# Loss of the up state of a perpendicular macrospin under damping-like torque with a field along the current

## Question

A perpendicularly magnetised dot lies on a heavy-metal line. The current runs along $\pm\hat{\mathbf x}$, the film normal is $\hat{\mathbf z}$, and a static field $H_x>0$ points along $+\hat{\mathbf x}$. Find the damping-like effective field $H_{\mathrm{DL},c}$ at which the up state ceases to exist, show that the Gilbert damping does not enter, and evaluate the threshold for a Pt/Co/AlOx dot with $\mu_0H_k=$ 0.8 T and $\mu_0H_x=$ 50 mT. **(20 marks)**

## Premises and conventions (2 marks)

1. The magnetisation is uniform, with direction $\mathbf m$ and $|\mathbf m|=1$.
2. The effective perpendicular anisotropy field is $H_k m_z\hat{\mathbf z}$ with $H_k>0$; it includes the demagnetising field. There is no in-plane anisotropy.
3. The current exerts a damping-like torque and no field-like torque. The injected spins point along $\mathbf p$, and the torque term in $d\mathbf m/dt$ is $-\gamma\mu_0H_{\mathrm{DL}}\,\mathbf m\times(\mathbf m\times\mathbf p)$, with $\gamma>0$.
4. The sign of the current is chosen so that $\mathbf p=-\hat{\mathbf y}$ and $H_{\mathrm{DL}}\ge 0$.
5. Temperature is zero, the Gilbert damping is $\alpha>0$, and the current is raised slowly from zero with $\mathbf m$ initially in the up state.

Define
$$h=\frac{H_x}{H_k},\qquad d=\frac{H_{\mathrm{DL}}}{H_k},\qquad \tau=\gamma\mu_0H_k t,\qquad 0<h<1 .$$

## Step 1. Equation of motion (3 marks)

The torque in premise 3 equals $-\gamma\mu_0\,\mathbf m\times\mathbf H$ with $\mathbf H=H_{\mathrm{DL}}\,\mathbf m\times\mathbf p$. For $\mathbf p=-\hat{\mathbf y}$ this field is $H_{\mathrm{DL}}\,\hat{\mathbf y}\times\mathbf m$. The total field in units of $H_k$ is therefore
$$\mathbf b=h\hat{\mathbf x}+m_z\hat{\mathbf z}+d\,\hat{\mathbf y}\times\mathbf m=(h+d\,m_z,\;0,\;m_z-d\,m_x),$$
and the Landau–Lifshitz–Gilbert equation reads
$$\frac{d\mathbf m}{d\tau}=-\mathbf m\times\mathbf b+\alpha\,\mathbf m\times\frac{d\mathbf m}{d\tau}.$$
Take the cross product of $\mathbf m$ with this equation. Since $\mathbf m\cdot d\mathbf m/d\tau=0$, the double product $\mathbf m\times(\mathbf m\times d\mathbf m/d\tau)$ equals $-d\mathbf m/d\tau$. Substitution back gives
$$(1+\alpha^2)\frac{d\mathbf m}{d\tau}=-\mathbf m\times\mathbf b-\alpha\,\mathbf m\times(\mathbf m\times\mathbf b).\tag{1}$$
The two vectors on the right are perpendicular to each other, so their sum vanishes if and only if $\mathbf m\times\mathbf b=0$. The equilibria do not depend on $\alpha$.

## Step 2. Equilibria (3 marks)

The components of $\mathbf m\times\mathbf b=0$ are
$$m_y(m_z-d\,m_x)=0,$$
$$h\,m_z-m_xm_z+d\,(m_x^2+m_z^2)=0,$$
$$m_y(h+d\,m_z)=0.$$

**Case $m_y\neq0$.** The third line requires $d>0$ and $m_z=-h/d<0$. These equilibria lie in the lower hemisphere.

**Case $m_y=0$.** Write $\mathbf m=(\sin\theta,0,\cos\theta)$, with $\theta$ measured from $+\hat{\mathbf z}$ towards $+\hat{\mathbf x}$. The second line becomes
$$d=f(\theta),\qquad f(\theta)=\cos\theta\,(\sin\theta-h).\tag{2}$$

At $d=0$ the up state has $\sin\theta_0=h$ and $\cos\theta_0>0$. As $d$ grows, the up state moves along the curve $d=f(\theta)$, starting from $\theta_0$.

## Step 3. Stability along the curve (4 marks)

Let $\mathbf m_0$ be an equilibrium of form (2), and let $\hat{\mathbf e}_\theta=(\cos\theta,0,-\sin\theta)$. Perturb it to first order by
$$\delta\mathbf m=u\,\hat{\mathbf e}_\theta+v\,\hat{\mathbf y}.$$
At equilibrium $\mathbf b_0=C\,\mathbf m_0$. The damping-like part of $\mathbf b_0$ is perpendicular to $\mathbf m_0$, so
$$C=\mathbf m_0\cdot\mathbf b_0=\cos^2\theta+h\sin\theta .$$
To first order,
$$\delta(\mathbf m\times\mathbf b)=\mathbf m_0\times(\delta\mathbf b-C\,\delta\mathbf m).$$

The change of field is $\delta\mathbf b=-u\sin\theta\,\hat{\mathbf z}+d\,\hat{\mathbf y}\times\delta\mathbf m$. Because $\hat{\mathbf y}\times\hat{\mathbf e}_\theta=-\mathbf m_0$ and $\hat{\mathbf y}\times\hat{\mathbf y}=0$, its damping-like part is parallel to $\mathbf m_0$ and drops out of the torque. With $\hat{\mathbf z}\cdot\hat{\mathbf e}_\theta=-\sin\theta$, the transverse components of $\delta\mathbf b-C\,\delta\mathbf m$ are
$$-A\,u\ \text{ along }\hat{\mathbf e}_\theta,\qquad -C\,v\ \text{ along }\hat{\mathbf y},$$
where
$$A=C-\sin^2\theta=\cos2\theta+h\sin\theta .$$
Using $\mathbf m_0\times\hat{\mathbf e}_\theta=\hat{\mathbf y}$ and $\mathbf m_0\times\hat{\mathbf y}=-\hat{\mathbf e}_\theta$ in (1),
$$(1+\alpha^2)\frac{d}{d\tau}\begin{pmatrix}u\\v\end{pmatrix}=\begin{pmatrix}-\alpha A&-C\\A&-\alpha C\end{pmatrix}\begin{pmatrix}u\\v\end{pmatrix}.\tag{3}$$
The matrix has trace $-\alpha(A+C)$ and determinant $(1+\alpha^2)AC$. Since $C=A+\sin^2\theta\ge A$, the condition $A>0$ implies $C>0$. Then the trace is negative and the determinant positive, so the equilibrium is stable for every $\alpha>0$.

Differentiating (2) gives
$$f'(\theta)=\cos^2\theta-\sin^2\theta+h\sin\theta=A .$$
The equilibrium is thus stable wherever $f$ rises with $\theta$. For $0<\theta<\pi/2$ we have $C>0$, so $A<0$ makes the determinant negative and the equilibrium an unstable saddle.

## Step 4. The turning point (2 marks)

With $s=\sin\theta$, the condition $A=0$ is
$$2s^2-hs-1=0,\qquad s_\pm=\frac{h\pm\sqrt{h^2+8}}{4}.\tag{4}$$
For $0<h<1$, $\sqrt{h^2+8}>3h$ gives $s_+>h$, and $\sqrt{h^2+8}<4-h$ gives $s_+<1$. Hence there is an angle $\theta_c$ with $\sin\theta_c=s_+$ and $\theta_0<\theta_c<\pi/2$.

The quantity $A=1+hs-2s^2$ is positive for $s_-<s<s_+$, and $s_-<0$. So $A>0$ from $\theta_0$ up to $\theta_c$. On this segment $f$ rises from zero to $f(\theta_c)$ and the up state is stable. At $\theta_c$ it merges with the saddle from the falling side of $f$. The threshold is
$$d_c=f(\theta_c)=\sqrt{1-s_+^2}\,(s_+-h)>0 .$$

## Step 5. Closed form (3 marks)

Write $s$ for $s_+$ and use $s^2=(1+hs)/2$ from (4):
$$1-s^2=\frac{1-hs}{2},\qquad (s-h)^2=\frac{1-3hs+2h^2}{2}.$$
Multiply these, and replace $s^2$ once more:
$$d_c^2=\frac{1-4hs+2h^2+3h^2s^2-2h^3s}{4}=\frac14\left[1+\frac{7h^2}{2}-\frac{hs\,(8+h^2)}{2}\right].$$
Now insert $hs=\left(h^2+h\sqrt{8+h^2}\right)/4$:
$$\frac{hs\,(8+h^2)}{2}=\frac{8h^2+h^4+h(8+h^2)^{3/2}}{8}.$$
Collecting terms over 32 and taking the positive root,
$$\boxed{\frac{H_{\mathrm{DL},c}}{H_k}=\sqrt{\frac{8+20h^2-h^4-h\,(8+h^2)^{3/2}}{32}}\,,\qquad 0<h<1}\tag{5}$$
No $\alpha$ appears: the equilibria do not contain it, and stability is lost at $A=0$ for every $\alpha>0$.

**Limits.** At $h\to1$ the numerator tends to $8+20-1-27=0$, so the threshold vanishes. For small $h$, differentiate $d_c=f(\theta_c)$ with respect to $h$. The contribution of the shift of $\theta_c$ vanishes because $f'(\theta_c)=0$, leaving
$$\frac{dd_c}{dh}=-\cos\theta_c .$$
At $h=0$, $s_+=1/\sqrt2$, so $d_c=1/2$ and the slope is $-1/\sqrt2$:
$$\frac{H_{\mathrm{DL},c}}{H_k}=\frac12-\frac{h}{\sqrt2}+O(h^2).\tag{6}$$
Since $s_+$ increases with $h$, $\cos\theta_c$ decreases and the slope of $d_c$ increases. The curve (5) is convex and lies above its tangent (6) for $0<h<1$.

## Step 6. What happens above the threshold (2 marks)

**The moment leaves the upper hemisphere.** Equilibria with $m_y\ne0$ have $m_z<0$. Those with $m_y=0$ and $m_z\ge0$ need $d=f(\theta)$ with $-\pi/2\le\theta\le\pi/2$. On this interval $f$ is zero at both ends, negative at $s_-$ and equal to $d_c$ at $s_+$, so its maximum is $d_c$. For $d>d_c$ the closed region $m_z\ge0$ contains no equilibrium.

Suppose a trajectory stayed in that region for all later times. The region is a disc, so by the Poincaré–Bendixson theorem the trajectory would approach a closed orbit there. A closed orbit in a disc encloses an equilibrium, and there is none. The moment therefore crosses $m_z=0$.

**A stable down state is available.** Put $\theta=\pi+\psi$ in (2):
$$d=\cos\psi\,(\sin\psi+h).$$
This is $f$ with $h$ replaced by $-h$. The down state starts at $\sin\psi=-h$. The same replacement in $A$ gives $A=1-h\sin\psi-2\sin^2\psi$, which equals $1-h^2>0$ at the start and stays positive up to the turning point. The down state is thus stable until
$$d_r=\sqrt{\frac{8+20h^2-h^4+h\,(8+h^2)^{3/2}}{32}}>d_c .\tag{7}$$
For $d_c<d<d_r$ the down state exists and is stable, while the up state does not exist.

At which damping-like fields has the up state disappeared while the down state is still stable? The plot shows the thresholds (5) and (7) against $h$, with both fields in units of $H_k$, and the answer is the region between the two curves. This window has no width at $h=0$, where both thresholds equal 1/2, and it widens with $h$ as $d_c$ falls towards zero and $d_r$ rises.

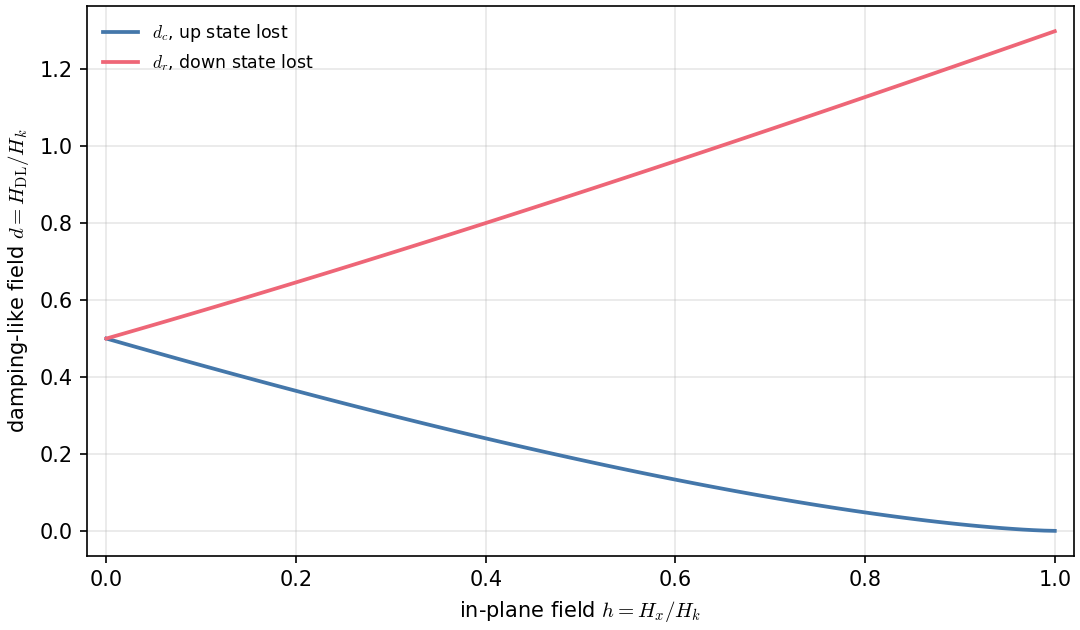

## Numerical illustration (1 mark)

The Pt/Co/AlOx dot is treated as a macrospin that obeys premises 1 to 5. With $\mu_0H_k=$ 0.8 T and $\mu_0H_x=$ 50 mT,
$$h=0.0625.$$

| Quantity | Source | Value |
|---|---|---|
| Tilt of the up state without current, $\theta_0$ | $\sin\theta_0=h$ | 3.58° |
| Tilt at the threshold, $\theta_c$ | (4) | 46.3° |
| $H_{\mathrm{DL},c}/H_k$ | (5) | 0.4563 |
| $\mu_0H_{\mathrm{DL},c}$ | (5) | 365.04 mT |
| The same from the linear form | (6) | 364.64 mT |
| Upper end of the window for the down state | (7) | 435.74 mT |

Equation (2) checks the threshold at $\theta_c$. The anisotropy term $\mu_0H_k\sin\theta_c\cos\theta_c$ is 399.59 mT and the applied-field term $\mu_0H_x\cos\theta_c$ is 34.55 mT. Their difference is 365.04 mT, which agrees with (5).

**Answer:** in this model the up state disappears at $\mu_0H_{\mathrm{DL},c}=$ 365 mT, whatever the value of $\alpha>0$.